**Comments on the symmetrised weak form and the four collision invariants of a surface gas**

**The statement under comment.** Identical adatoms move freely in the plane of a graphite surface. Their velocity distribution f(v) is normalised so that ∫f d²v = n, the number per area. With ψ₁ = ψ(v₁), and primes for values after an encounter,

∫ψ Q(f,f) d²v = ¼ ∫∫∫ (ψ + ψ₁ − ψ′ − ψ₁′)(f′f₁′ − f f₁) g σ dχ d²v₁ d²v,

and ψ + ψ₁ = ψ′ + ψ₁′ for all elastic encounters if and only if ψ = a + b·v + c v². In the plane b has two components, so there are four independent invariants: 1, vx, vy and v².

**Comment 1, on the premises.** The gas is uniform and dilute, colliding velocities are uncorrelated, and encounters between two adatoms are the sole cause of velocity changes. The surface is therefore a smooth plane without friction. Then ∂f/∂t = Q, with

Q(f,f) = ∫∫ (f′f₁′ − f f₁) g σ dχ d²v₁.

Write V = (v + v₁)/2 and let **g** = v − v₁ have length g. An elastic encounter keeps V and turns **g** through an angle χ between 0 and 2π. Here σ(g,χ) is a length per angle, and it has the same value for χ and 2π − χ. All integrals are taken to converge absolutely.

**Comment 2, on the factor ¼.** Two relabellings produce it.

First, exchange v and v₁. This reverses **g** and exchanges v′ with v₁′, while the rest of the integrand stays as it was. Hence ψ may be replaced by ψ₁.

Second, exchange the velocities before and after the encounter. The map from (v, v₁) to (V, **g**) has a Jacobian of magnitude 1, and a rotation of **g** preserves d²g. The reverse encounter has angle 2π − χ and the same σ. The bracket f′f₁′ − f f₁ changes sign, so ψ may be replaced by −ψ′, and likewise by −ψ₁′. The mean of the four equal expressions is the stated form.

**Comment 3, on a shorter form for calculation.** Apply the second exchange to the part with f′f₁′ alone. It becomes equal to the other part, and

∫ψ Q d²v = ½ ∫∫∫ (ψ′ + ψ₁′ − ψ − ψ₁) f f₁ g σ dχ d²v₁ d²v.

This is a count: f f₁ g σ dχ gives the rate of encounters, the bracket gives the change per encounter, and ½ corrects for counting each pair twice.

**Comment 4, on "if".** The number of adatoms, the two components of momentum and the kinetic energy are the same before and after an elastic encounter. Any linear combination of 1, vx, vy and v² therefore satisfies the condition.

**Comment 5, on "only if".** Let ψ have continuous second derivatives, and let every angle χ be allowed. Put v = V + u and v₁ = V − u. The condition says that ψ(V + u) + ψ(V − u) does not depend on the direction of u. For small u this sum is

2ψ(V) + u·H(V)u + o(u²),

where H is the matrix of second derivatives. Divide the part that depends on u by u² and let u shrink to zero: the quadratic form of H must have the same value in every direction. Hence, at every V,

∂²ψ/∂vx∂vy = 0 and ∂²ψ/∂vx² = ∂²ψ/∂vy².

The first equation gives ψ = p(vx) + q(vy). The second gives p″(vx) = q″(vy). The two sides depend on different variables, so both equal one constant, 2c. Integration gives ψ = a + b·v + c v².

**Comment 6, on what the invariants say about equilibrium.** Let f be positive, and insert ψ = ln f, with f measured in any fixed unit. The integrand contains

(f′f₁′ − f f₁) ln(f f₁/f′f₁′),

which is never positive and vanishes only where f′f₁′ = f f₁. If Q = 0 and σ is positive for 0 < χ < 2π, then for smooth f the function ln f must be an invariant. A distribution with different temperatures along x and y has different coefficients of vx² and vy² in ln f, so it cannot be stationary.

**A question of response**

Let the adatoms be hard disks of diameter d and mass m. At one instant f is a product of two Gaussians with zero mean velocity and temperatures Tx = T(1 + ε) and Ty = T(1 − ε), where ε is small. Define the relaxation rate ν = −(dε/dt)/ε at that instant, to lowest order in ε. What happens, in sign and size, if one condition at a time is changed?

(a) The coverage is doubled.
(b) The temperature is raised at fixed density.
(c) The encounters lose some energy.
(d) The adatoms are confined to a straight line.

**Comment 7, on the reference case.** The invariant v² keeps T fixed. The quantity ψ = vx² − vy² is no invariant, and its integral is 2nεkT/m. If **g** makes the angle φ with the x axis, one encounter changes the pair sum of ψ by

(g²/2)[cos(2φ + 2χ) − cos 2φ].

A disk with impact parameter b = d cos(χ/2) is deflected by χ, so σ = |db/dχ| = (d/2) sin(χ/2). The integral of σ over χ is 2d. Because σ is equal for χ and 2π − χ, the term with sin 2χ drops out, and the change integrated over angle is

−g² cos 2φ ∫σ sin²χ dχ = −(16d/15) g² cos 2φ.

The shorter form of Comment 3 now gives

d(2εkT/m)/dt = −(8nd/15) ⟨g³ cos 2φ⟩.

The components of **g** have variances 2kTx/m and 2kTy/m. To first order in ε, their distribution is the isotropic one times 1 + ε m g² cos 2φ/(4kT). The mean of cos² 2φ is ½, and the isotropic mean of g⁵ is 60√π (kT/m)^(5/2). Therefore

⟨g³ cos 2φ⟩ = (15√π/2) ε (kT/m)^(3/2),

and

ν = 2nd √(πkT/m).

The isotropic mean of g is √(πkT/m), so ν equals 2nd⟨g⟩, the number of encounters per adatom and unit time.

For numbers, the lattice fixes the density. The basal plane has one hexagon per area (√3/2)a², with a = 2.461 Å at 300 K (compiled value, listed by Wikipedia). Let a fraction 0.01 of the hexagons be the coverage, so that n = 0.191 nm⁻². The model adatom has an assumed mass of 30 amu and an assumed diameter of 0.3 nm. At T = 300 K the model gives ν = 58.5 ns⁻¹.

**Comment 8, on change (a): coverage from 0.01 to 0.02.**

*Reasoning.* The weak form contains f twice, while the moment that relaxes contains it once. Doubling f multiplies the collisional change per area by four and the moment by two. The relaxation rate must rise by a factor of 2.

*Calculation.* In the formula ν is proportional to n. The new value is 117 ns⁻¹.

**Comment 9, on change (b): temperature from 300 K to 400 K.**

*Reasoning.* The length σ of hard disks does not depend on g. Heating stretches all velocities by one factor, √(T₂/T), where T₂ is the new temperature. The angles keep their distribution, and encounters become more frequent by that same factor. The rate must rise, but less than in proportion to T.

*Calculation.* With n held at its reference value, ν rises by a factor of 1.15 to 67.5 ns⁻¹.

**Comment 10, on change (c): restitution from 1 to 0.9.**

*Reasoning.* Let each encounter reverse the component of **g** along the line of centres and multiply it by an assumed restitution coefficient r = 0.9. The other component and V stay unchanged. Number and momentum remain invariants, but v² does not. T, which was constant, must fall.

The quarter form cannot be used here, because the reverse of a lossy encounter gains energy and is not one of the allowed encounters. The count in Comment 3 does not need reversal and remains valid when σ dχ is written as db.

*Calculation.* Set ε = 0. The pair sum of v² changes by −(1 − r²)g²(1 − b²/d²)/2. Integration over b from −d to d turns 1 − b²/d² into 4d/3. The mean of g³ is 6√π (kT/m)^(3/2), and the mean of v² is 2kT/m. Hence

dT/dt = −(1 − r²) nd √(πkT/m) T = −½(1 − r²) ν T,

where ν is the reference rate. The initial value of −(dT/dt)/T is 5.55 ns⁻¹, compared with zero for elastic disks. At 300 K the temperature starts to fall by 1.67 K per picosecond.

**Comment 11, on change (d): from the plane to a line.**

*Reasoning.* In Comment 5 the restriction on ψ came from comparing different directions of u. On a line the relative velocity can only keep or reverse its sign, so this comparison is lost. The set of invariants must grow, and relaxation must weaken.

*Calculation.* Elastic encounters of equal masses fix v′ + v₁′ and v′² + v₁′², hence also the product v′v₁′. Both pairs are then roots of the same quadratic equation, so the adatoms either keep their velocities or exchange them. It follows that ψ + ψ₁ = ψ′ + ψ₁′ for every function ψ, and f′f₁′ = f f₁ for every f. Thus Q = 0.

The effect is a drop to zero. In the plane, collisions change Tx at the rate −νεT; on the line, they leave Tx and every other velocity moment unchanged. The "only if" in the opening statement therefore needs at least two dimensions.

**Comment 12, the answers side by side.**

(a) ν rises by a factor of 2.
(b) ν rises by a factor of 1.15.
(c) T loses its constancy and falls at the initial relative rate 0.0950 ν.
(d) Every collisional rate of change of a velocity moment becomes zero.

Changes (a) and (b) leave the four invariants intact and alter how often encounters occur. Change (c) removes v² from the invariants, and change (d) makes every function of velocity an invariant.

The plot below shows ν against temperature for elastic disks at coverages 0.01 and 0.02, and the initial cooling rate −(dT/dt)/T for r = 0.9 at coverage 0.01, all with m = 30 amu and d = 0.3 nm. Doubling the coverage doubles ν at every temperature, whereas heating from 300 K to 400 K raises it only as √T. The cooling rate also grows as √T but stays far below ν.

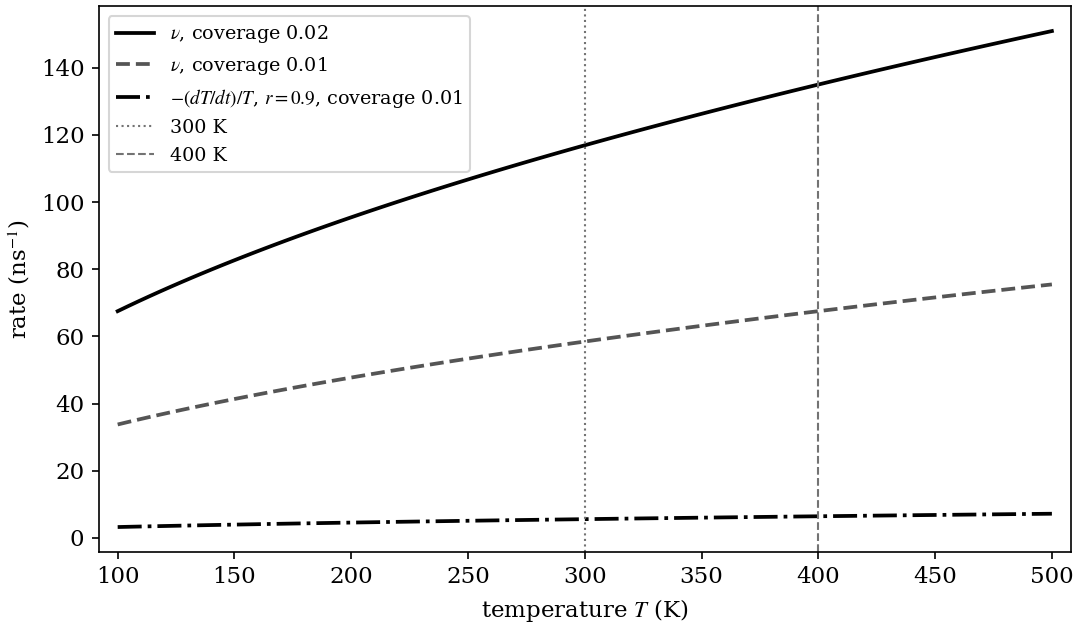

